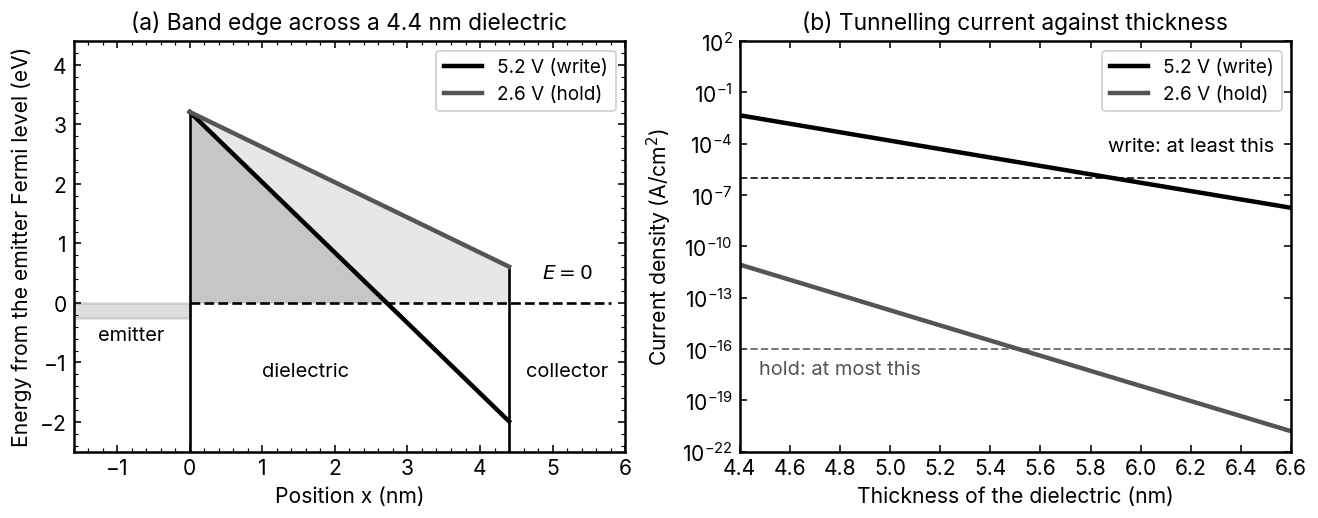

Model tunnelling currents are in, for a dielectric close to silicon dioxide. I need one thickness that writes at 5.2 V and holds at 2.6 V, within the two dashed limits in (b).

The two lines in (b) aren't parallel. Across the panel the write current loses about 5.4 decades and the hold current about 9.7, a ratio of 1.8. So each added nanometre costs the leakage far more than it costs the writing. Why 1.8?

Try the barrier shapes in (a). The tunnelling exponent goes as the integral of $\sqrt{U-E}$ over the barrier, where $U$ is the band edge and $E$ the electron's energy. Start with $E=0$. The black edge makes a complete triangle. The grey edge falls at half the slope, so its triangle would be twice as wide, but the collector cuts off the tip where the edge is still 0.6 eV up. For similar triangles the integral scales as height$^{3/2}$, so the missing share is $(0.6/3.2)^{3/2}\approx0.08$:

$$\frac{S_\text{hold}}{S_\text{write}}\approx 2\,(1-0.08)=1.84$$

Close, slightly high. But the average tunnelling electron sits about 0.1 eV below the Fermi level, which raises both heights: $(0.7/3.3)^{3/2}\approx0.10$, and the ratio becomes 1.80. That's the slope ratio in (b).

It should hold at other thicknesses too. At fixed voltage, a thicker layer only stretches (a) sideways; the heights at both ends stay put, and both exponents grow in proportion to thickness.

Now the choice. Drop a vertical from each line's crossing with its own dashed limit. The hold crossing gives the thinnest layer allowed, the write crossing the thickest. Where to sit between them depends on what I trust least:

- **Thickness control:** take the middle, about 5.7 nm, for equal room to err thin or thick.
- **Current levels:** take equal safety factors instead. The hold line is 1.8 times steeper, so it earns its margin in less distance. Divide the window 1 : 1.8, with the short part on the hold side. That gives about 5.65 nm, with a factor of roughly 4 in hand on both currents.

Field check for writing: $5.2\ \text{V}/5.65\ \text{nm}\approx9.2$ MV/cm. At the left edge of (b) it would be 11.8, more than most dielectrics sustain, and the model ignores breakdown. Another reason to stay away from thin layers.

The model also has only direct passage through a clean barrier. Defects would add leakage, and the hold limit is where that would hurt first. If I expect some, I should go thicker than 5.65 nm and pay in write margin: 0.1 nm more cuts the direct hold current by a factor of about 2.8 and the write current by about 1.8.

**Decision:** 5.7 nm for the first batch, since thickness is what I control least.

Timing: the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
